# Ring of ten stochastic junctions: what shifts when I change one thing?

**Question.** Ten stochastic CoFeB junctions form a closed ring with antiferromagnetic couplings and are redrawn one after another. How do their correlations and means respond, in sign and size, if I (A) raise the gain, (B) take out one junction and close the ring again, (C) bias one junction, or (D) redraw all junctions at once?

## Model and conventions

I write the state of junction $i$ as $m_i=\pm1$. All quantities are dimensionless. A redraw forgets the old value of $m_i$ and uses fresh, independent randomness to pick a new one with mean

$$\tanh(bI_i),\qquad I_i=\sum_j J_{ij}m_j+h_i ,$$

where $b>0$ is the gain, $J_{ij}=J_{ji}$ and $J_{ii}=0$. The input $I_i$ is computed from the current values of the other bits. On the ring, neighbours have $J_{i,i+1}=-J_0$ with $J_0>0$, and all other couplings vanish.

My reference case has an assumed coupling $J_0=$ 1, an assumed gain $b=$ 1 and all $h_i=0$. I set $K=bJ_0$.

## The stationary law

Take

$$E=-\sum_{i<j}J_{ij}m_im_j-\sum_i h_im_i,\qquad \pi(m)\propto e^{-bE}.$$

The part of $E$ that contains $m_i$ is $-m_iI_i$, and $I_i$ does not contain $m_i$. So under $\pi$, with the other bits fixed,

$$P(m_i\mid\text{rest})=\frac{e^{bm_iI_i}}{2\cosh bI_i}=\frac{1+m_i\tanh bI_i}{2}.$$

This is the law of the redraw. If the network has law $\pi$ beforehand, the other bits keep their joint law and $m_i$ is replaced by a draw from its conditional law, so the network has law $\pi$ afterwards. Each redraw preserves $\pi$, hence so does a full sweep.

At finite $b$ both outcomes of every redraw have positive probability, so one sweep can lead from any state to any other. The stationary law is therefore unique, and repeated sweeps converge to it.

## Correlations on the ring

For a ring of $N$ junctions at zero bias I use the bond variables $x_i=m_im_{i+1}$. Then $E=J_0\sum_i x_i$, and a bond is satisfied when $x_i=-1$. Going once around the ring gives $\prod_i x_i=1$. Each bond pattern obeying this comes from two states, related by flipping all bits.

Without the constraint the bonds would be independent, each with mean $u=-\tanh K$. The factor $(1+\prod_i x_i)/2$ imposes the constraint. Since $x_i^2=1$, the correlation between junctions $r$ steps apart is

$$g_r=\langle m_im_{i+r}\rangle=\frac{u^r+u^{N-r}}{1+u^N}.$$

For the reference ring, $N=10$, the neighbour correlation is $g_1=$ −0.796.

## Change A: gain raised from 1 to 1.5

**Reasoning.** With $S=\sum_i x_i$ the weight is $e^{-KS}$, so

$$\frac{d\langle S\rangle}{dK}=-\mathrm{Var}(S)<0 .$$

Neighbours become more strongly anticorrelated. Since $g_1\ge-1$, the shift cannot exceed 0.204 in size.

**Calculation.** Putting the new $K$ into $g_1$ gives −0.959, a shift of −0.163. The sign is as predicted and the size lies within the bound.

## Change B: nine junctions instead of ten

**Reasoning.** The constraint $\prod_i x_i=1$ requires an even number of satisfied bonds. Ten bonds can all be satisfied; nine cannot. With at least one unsatisfied bond, $\sum_i x_i\ge-7$, so $g_1\ge-7/9$. The reference value lies below this limit, so the anticorrelation must weaken, and $g_1$ must rise by at least 0.0178.

**Calculation.** With $N=9$,

$$g_1=\frac{u+u^8}{1+u^9},$$

which is −0.710. The shift is +0.0860. Removing a junction thus acts against the gain increase of change A, although no coupling has changed its strength.

The two curves nearly coincide at low gain and separate as $b$ grows, with ten junctions approaching $-1$ while nine level off at the limit $-7/9$. Plotted is the neighbour correlation $g_1$ against the gain for both rings, at zero bias and with $J_0=$ 1 held fixed.

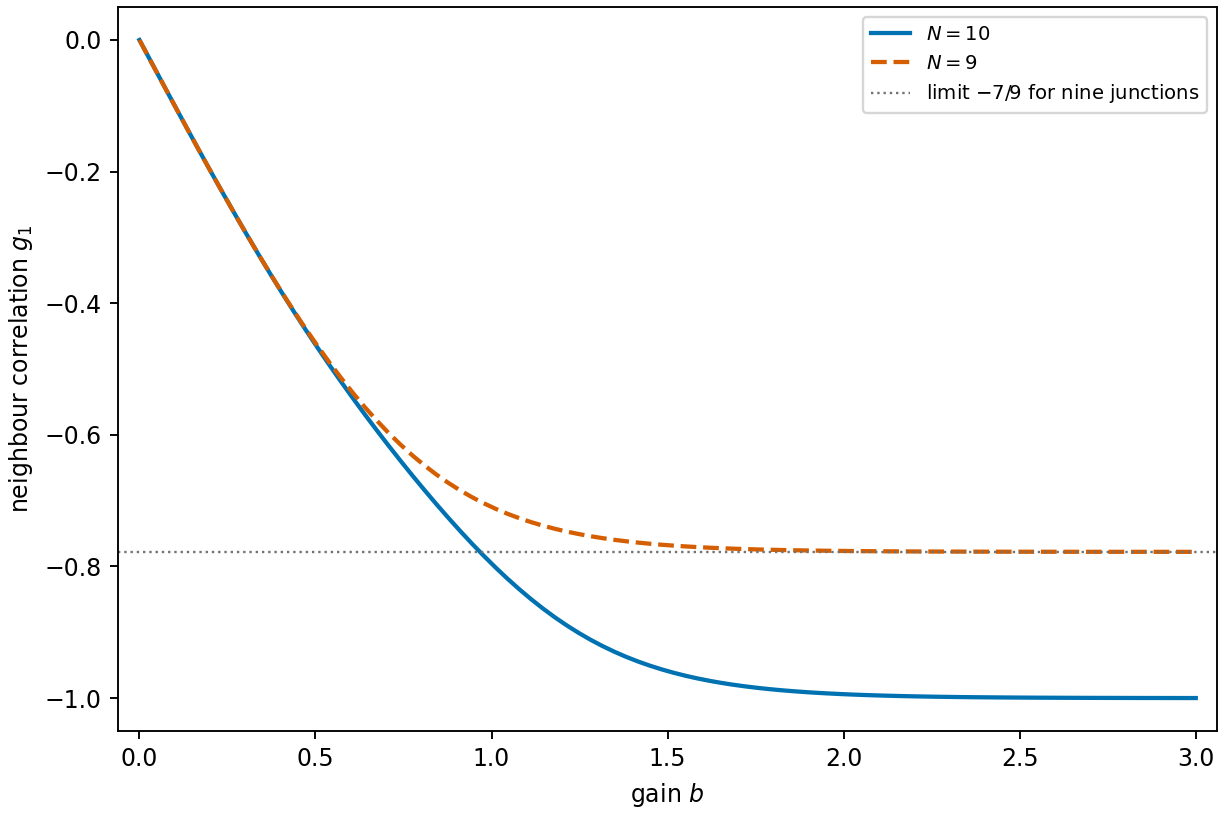

## Change C: bias 0.5 on junction 1

**Reasoning.** A positive bias favours $m_1=+1$. Each antiferromagnetic bond reverses the preference, so the neighbours should lean negative. The opposite junction, number 6, is five bonds away by either route. Five is odd, so both routes push it negative and their effects support each other. Its mean cannot exceed that of junction 1 in size, because the bias reaches it through a correlation of magnitude at most 1.

**Calculation.** The bias multiplies the zero-bias weight by

$$e^{bh_1m_1}=\cosh(bh_1)\,[1+m_1\tanh(bh_1)].$$

All zero-bias means vanish by flip symmetry, so

$$\langle m_{1+r}\rangle=g_r\tanh(bh_1),\qquad g_0=1.$$

- Junction 1: mean 0.462. This is the response of an uncoupled junction; the ring does not alter it.
- Each neighbour: mean −0.368.
- Junction 6: mean −0.222.

If I cut one bond, the constraint disappears and the correlation over five intact bonds is $u^5$. Closing the ring multiplies this by $2/(1+u^{10})$, here 1.88. That factor is the contribution of the second route.

## Change D: all ten redrawn at once

**Reasoning.** Now every input comes from the previous step, which breaks the premise of current inputs. I split the ring into even and odd junctions. The new even bits depend on the old odd bits, and the new odd bits on the old even bits. From a fixed starting state this produces two separate histories:

- odd at step 0, even at step 1, odd at step 2, and so on;
- even at step 0, odd at step 1, even at step 2, and so on.

At any given step, the even bits belong to one history and the odd bits to the other. They are independent, so the neighbour correlation should vanish. The predicted shift is upward, with size $|g_1|$.

**Calculation.** Members of one sublattice are not coupled to each other, so redrawing them together is equivalent to redrawing them in turn. Each history is therefore a valid sequential sampler, and each sublattice converges to its marginal law under $\pi$. The joint law becomes

$$\pi_{\text{sync}}(m)=\pi_{\text{even}}(m_{\text{even}})\,\pi_{\text{odd}}(m_{\text{odd}}).$$

At zero bias both factors have zero means, hence $\langle m_im_{i+1}\rangle=0$, a shift of +0.796. The mean energy $10J_0\langle m_im_{i+1}\rangle$ goes from −7.96 to 0.

Second neighbours lie on the same sublattice, so their correlation stays at $g_2=$ 0.651. A check of second neighbours alone would miss the fault; a check of nearest neighbours reveals it.

## Summary

| Change | Quantity | Before | After |
|---|---|---|---|
| A: higher gain | neighbour correlation | −0.796 | −0.959 |
| B: nine junctions | neighbour correlation | −0.796 | −0.710 |
| C: bias on junction 1 | mean of junction 6 | 0 | −0.222 |
| D: simultaneous redraw | neighbour correlation | −0.796 | 0 |

Changes A to C alter the energy, the gain or the size of the ring, and the network still samples $e^{-bE}$ with the new values. Change D leaves $E$ and $b$ alone and alters the sampled law itself.